Working notes: limits and scaling of the Kα energy and the two L doublets, with numbers for Mo

1. Conventions and premises

I count binding energies as positive: E_K belongs to 1s₁/₂, E_L1 to 2s₁/₂, E_L2 to 2p₁/₂ and E_L3 to 2p₃/₂. The nucleus is a fixed point charge. I write m for the electron mass, q² = e²/(4πε₀), α = q²/(ħc) and Ry = ½mc²α². A level has principal number n and k = j + ½.

I use two screened models, because a transition energy and a binding energy ask for different things.

Transition model. The active electron sees the charge ζ = Z − s_t both in n = 2 and in n = 1. The outer electrons add one constant potential energy, the same for both states, and it cancels in the photon energy. I take the assumed value s_t = 1, which stands for the single K electron left beside the hole.

Level model. An L electron sees an inner charge Z − s, which sets its relativistic term. The outer electrons lower its binding by Ry·v, and I absorb v into a total screening constant σ:

(Z − σ)²/n² = (Z − s)²/n² − v.

L2 and L3 share one σ, called σ₂; L1 has its own, σ₁. All three share s. My assumed values are s = 3.5, σ₁ = 13 and σ₂ = 14, all independent of Z. Solving the definition for v gives

v = (σ − s)(2Z − σ − s)/n².

A σ that does not depend on Z therefore requires an outer potential that is linear in Z.

2. Dimensional analysis

For one electron in the potential −ζq²/r, the charge enters as the product ζq². Without c, the one energy I can form from m, ħ and ζq² is m(ζq²)²/ħ² = 2Ry·ζ². Every non-relativistic level energy is thus Ry·ζ² times a pure number.

With c there is one dimensionless coupling, x = αζ, and the binding energy must be mc² f(x; n, k). A finite limit for c → ∞ requires f to start with x². The Dirac–Coulomb energy, rest energy included, supplies the whole function:

W = mc² [1 + x²/(n − k + √(k² − x²))²]^(−1/2).

To expand it, I use √(k² − x²) = k − x²/(2k) + …, so the bracket's second term is (x²/n²)(1 + x²/(nk) + …). The inverse square root then gives

(mc² − W)/Ry = ζ²/n² + (α²ζ⁴/n⁴)(n/k − 3/4) + O(α⁴ζ⁶).

The level model takes ζ = Z − s here and subtracts v:

E/Ry = (Z − σ)²/n² + α²(Z − s)⁴(n/k − 3/4)/n⁴.

A second pure number compares the photon with the orbit. The 1s radius scale is a₀/ζ, and the leading Kα energy, derived below, is (3/8)mc²x². Their product over ħc is 3x/8. For Mo, Z = 42, it equals 0.112.

3. Kα: weak coupling

With common screening the leading photon energy is

E(Kα) = Ry·ζ²(1 − 1/4) = (3/4) Ry (Z − s_t)²,

which is Moseley's law with s_t = 1.

For the fine structure I need the three Dirac energies in closed form. With g = √(1 − x²),

W_K = mc² g,
W_L2 = mc² √((1 + g)/2),
W_L3 = mc² √(1 − x²/4).

The middle one follows from 1 + (1 − g²)/(1 + g)² = 2/(1 + g).

The line Kα₁ is L3 → K. Subtracting the expansions of W_K and W_L3 gives

E(Kα₁) = (3/8) mc²x² [1 + 5x²/16 + 21x⁴/128 + …]
= (3/4) Ry ζ² [1 + 5x²/16 + 21x⁴/128 + …].

The relativistic correction raises the line, since the K level is deepened more than L3.

The Moseley ordinate is Y = √(4E/(3Ry)). Its expansion is

Y = ζ + (5/32)α²ζ³ + …,

with slope dY/dZ = 1 + (15/32)α²ζ² + …. A straight-line reading of one point then returns an apparent screening

s_app = Z − Y = s_t − (5/32)α²ζ³.

The apparent constant is smaller than the one in the model, and the gap grows as the cube of the charge.

4. Kα: weak and strong screening

For s_t/Z small,

E(Kα) = (3/4) Ry Z² [1 − 2s_t/Z + s_t²/Z²].

At the other end, Z → s_t, the leading energy vanishes as the square of the remaining charge. This end is a limit of the formula, in which the bound electron loses its attraction.

I also check what happens if K and L have different total constants σ_K and σ_L. Completing the square gives

(Z − σ_K)² − (Z − σ_L)²/4 = (3/4)[(Z − s̄)² − (4/9)(σ_L − σ_K)²],
s̄ = (4σ_K − σ_L)/3.

For large Z the Moseley ordinate becomes

Y = (Z − s̄) − (2/9)(σ_L − σ_K)²/(Z − s̄) + ….

So the asymptotic line still has unit slope. Its intercept is a weighted difference of two screening constants, and the departure from the line falls as 1/Z. A Moseley intercept of 1 does not imply that either binding energy has a screening constant of 1.

5. Kα: strong coupling

Here I treat x as a continuous coupling of the Dirac–Coulomb function and assign no atom to its upper end. As x → 1, g → 0. Since 1 − x²/4 = (3 + g²)/4,

E(Kα₁)/(mc²) = √3/2 − g + g²/(4√3) + ….

The leading correction is a square root in 1 − x², and it comes from the K level.

To locate the crossover, I equate the two-term weak-coupling form 3x²/8 + 15x⁴/128 with the strong-coupling form √3/2 − g. They cross at x = 0.839. The bare charge of Bi, Z = 83, gives αZ = 0.606, which is smaller. The elements from H to Bi therefore lie on the weak-coupling side of this crossing.

6. Screening doublet L1–L2

L1 and L2 have the same n and k, so their relativistic terms are equal and cancel in the energy difference. With ζ₁ = Z − σ₁, ζ₂ = Z − σ₂ and Δσ = σ₂ − σ₁,

E_L1 − E_L2 = Ry(ζ₁² − ζ₂²)/4 = Ry Δσ(2Z − σ₁ − σ₂)/4.

For large Z this is

(1/2) Ry Δσ Z [1 − (σ₁ + σ₂)/(2Z)].

At Z = σ₂ it has dropped to Ry Δσ²/4. For Δσ → 0 it vanishes, which restores the Dirac–Coulomb degeneracy of 2s₁/₂ and 2p₁/₂.

Without relativity the square roots are √(E/Ry) = ζ/2, and

D = √(E_L1/Ry) − √(E_L2/Ry) = (σ₂ − σ₁)/2,

independent of Z. The common relativistic term does not cancel between square roots. I call it T, in units of Ry:

T = 5α²(Z − s)⁴/64.

Expanding √(ζ²/4 + T) = ζ/2 + T/ζ + … for both levels yields

D = (Δσ/2)[1 − 2T/(ζ₁ζ₂) + …].

For Z large against all screening constants, but with αZ still small, the correction tends to −5α²Z²/32. The Z-independent law therefore belongs to the energies after T has been subtracted from each.

The expansion needs the measure

μ = 4T/ζ₂² = (5α²/16)(Z − s)⁴/(Z − σ₂)²

to be small. Setting its derivative to zero gives 2(Z − σ₂) = Z − s, so the minimum lies at Z = 2σ₂ − s = 24.5. There μ = 5α²(σ₂ − s)² = 0.0294. Toward smaller Z the measure rises and reaches 1 at Z = 14.5. At Z = σ₂ I must keep the unexpanded form, D = √(Δσ²/4 + T) − √T.

7. Spin doublet L2–L3

L2 and L3 share n, s and σ, and differ in k. The factor n/k − 3/4 is 5/4 for L2 and 1/4 for L3. Hence

E_L2 − E_L3 = Ry α²(Z − s)⁴/16.

For the next order I set x_s = α(Z − s) and subtract W_L2 from W_L3:

E_L2 − E_L3 = mc² [x_s⁴/32 + 5x_s⁶/256 + …]
= (1/16) Ry α²(Z − s)⁴ [1 + 5x_s²/8 + …].

The constant outer potential has cancelled. That is why the small inner constant s appears here, while σ governs the total binding energy.

The weak-screening limit is Z⁴(1 − 4s/Z + …), four times as sensitive to s/Z as a linear law. In the strong-coupling limit, with g_s = √(1 − x_s²),

(E_L2 − E_L3)/(mc²) = √3/2 − 1/√2 − g_s/(2√2) + ….

8. Where the crossovers lie

(a) Screening lowers Kα₁ below (3/4)Ry Z², and relativity raises it. The two effects balance when s_app = 0, that is

ζ³ = 32 s_t/(5α²).

This puts the balance at Z = 50.3. The closed Dirac expressions move it to Z = 49.4. Below it the Moseley ordinate lies under Z; above it, over Z.

(b) The screening doublet grows linearly and the spin doublet as the fourth power. Equating their leading large-Z forms gives

Z³ = 8Δσ/α²,

or Z = 53.2. Keeping all the assumed screening constants, with the leading spin-doublet formula, I find Z = 52.8. This is the one crossing with Z > σ₂: the linear interval minus the fourth-power interval is concave, and it is positive at Z = σ₂.

Z is varied in the figure at fixed s = 3.5, σ₁ = 13 and σ₂ = 14, and the curves give the screening interval and the spin interval, the latter both at leading order and from the closed Dirac expressions. The leading spin interval starts below the straight line of the screening interval and overtakes it at the marked Z = 52.8. The closed Dirac curve rises more steeply and crosses the line at a slightly smaller Z.

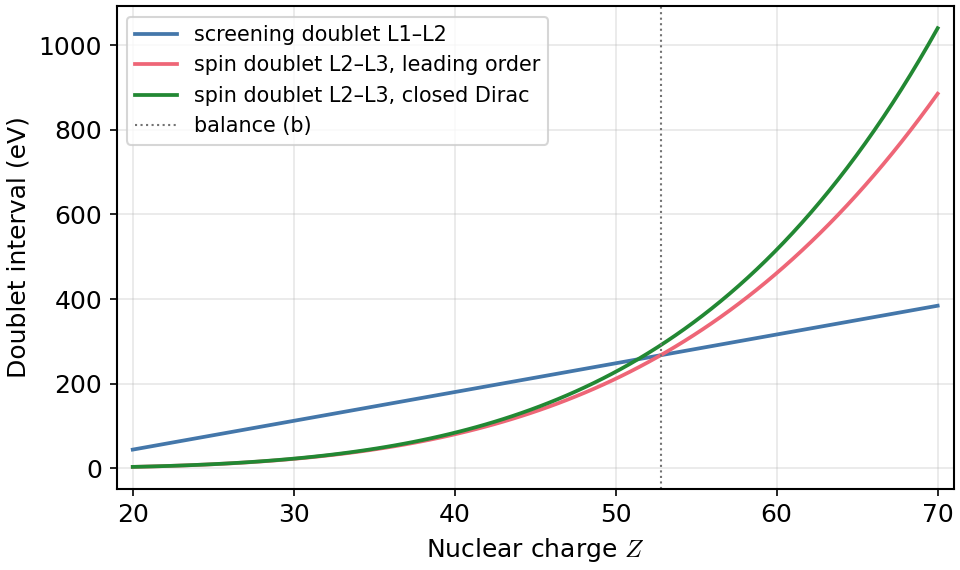

(c) Both balances are governed by the same variable, κ = α²Z³. Balance (a) sits near κ = 32s_t/5, balance (b) near κ = 8Δσ. For Mo, κ = 3.95. The coupling obeys (αZ)³ = ακ, so a balance at κ of order one has αZ of order α^(1/3). The weak-coupling expansion can thus hold while relativity competes with screening.

The limits do not commute. At fixed Z, α → 0 removes the spin doublet and leaves the screening doublet. In the leading formulas at fixed α, growing Z makes the ratio of spin to screening doublet rise as κ/(8Δσ).

(d) I can also mark where a first correction amounts to one tenth of its leading term. For Kα₁ the condition 5x²/16 = 1/10 gives Z = 78.5. For the spin doublet 5x_s²/8 = 1/10 gives Z = 58.3. These marks use the first correction alone.

9. Numbers for Mo: the Kα line

The Mo Kα line is given at 17.5 keV, and I read this as Kα₁. The transition model with s_t = 1 yields:

Moseley term: 17.15 keV
with the first relativistic correction: 17.63 keV
with the closed Dirac expressions: 17.66 keV

The coupling is x = 0.299, and the first correction is 2.80 percent. The last value exceeds the given energy by 157 eV. The given energy has a rounding half-step of 50 eV, so rounding does not account for the excess.

I now invert for the screening. The bare Moseley formula returns s_t = 0.588, while the closed Dirac expressions return s_t = 1.18. The difference follows the law of section 3: (5/32)α²ζ³ = 0.566 at the fitted charge. To leading order E ∝ ζ², so an energy error δE gives δs_t = ζ δE/(2E) in magnitude. The rounding half-step corresponds to 0.058, less than the difference between the two inversions. The bare formula's smaller constant thus contains relativity as well as screening.

10. Numbers for Mo: the doublets

The assumed level constants give these model energies:

E_L1 = 2985 eV
E_L2 = 2791 eV
E_L3 = 2692 eV

The screening doublet is 194 eV wide. The difference of square roots is D = 0.489, against (σ₂ − σ₁)/2 = 0.500 without relativity. The derived first correction to D is −2.25 percent.

The spin doublet is 99.5 eV at leading order and 105 eV from the closed Dirac expressions. Mo lies below balance (b), and its leading spin interval is 0.513 of its screening interval.

As a check on the two models, I put the transition charge Z − s_t into the leading spin formula. It gives 128 eV, larger by the factor ((Z − s_t)/(Z − s))⁴ = 1.29. The fourth power turns a modest change of screening into this factor, so I keep the constants s_t and s apart.

Finally, I compare local exponents p = d ln E/d ln Z for Mo:

Kα₁: p = [Z/(Z − s_t)](2 + 5x²/8) = 2.11
screening doublet: p = 2Z/(2Z − σ₁ − σ₂) = 1.47
spin doublet: p = [Z/(Z − s)](4 + 5x_s²/4) = 4.47

The first and third include the first relativistic correction. All three exceed their leading powers 2, 1 and 4, because screening removes a larger fraction of the charge at smaller Z. In the first and third, relativity adds to the same trend.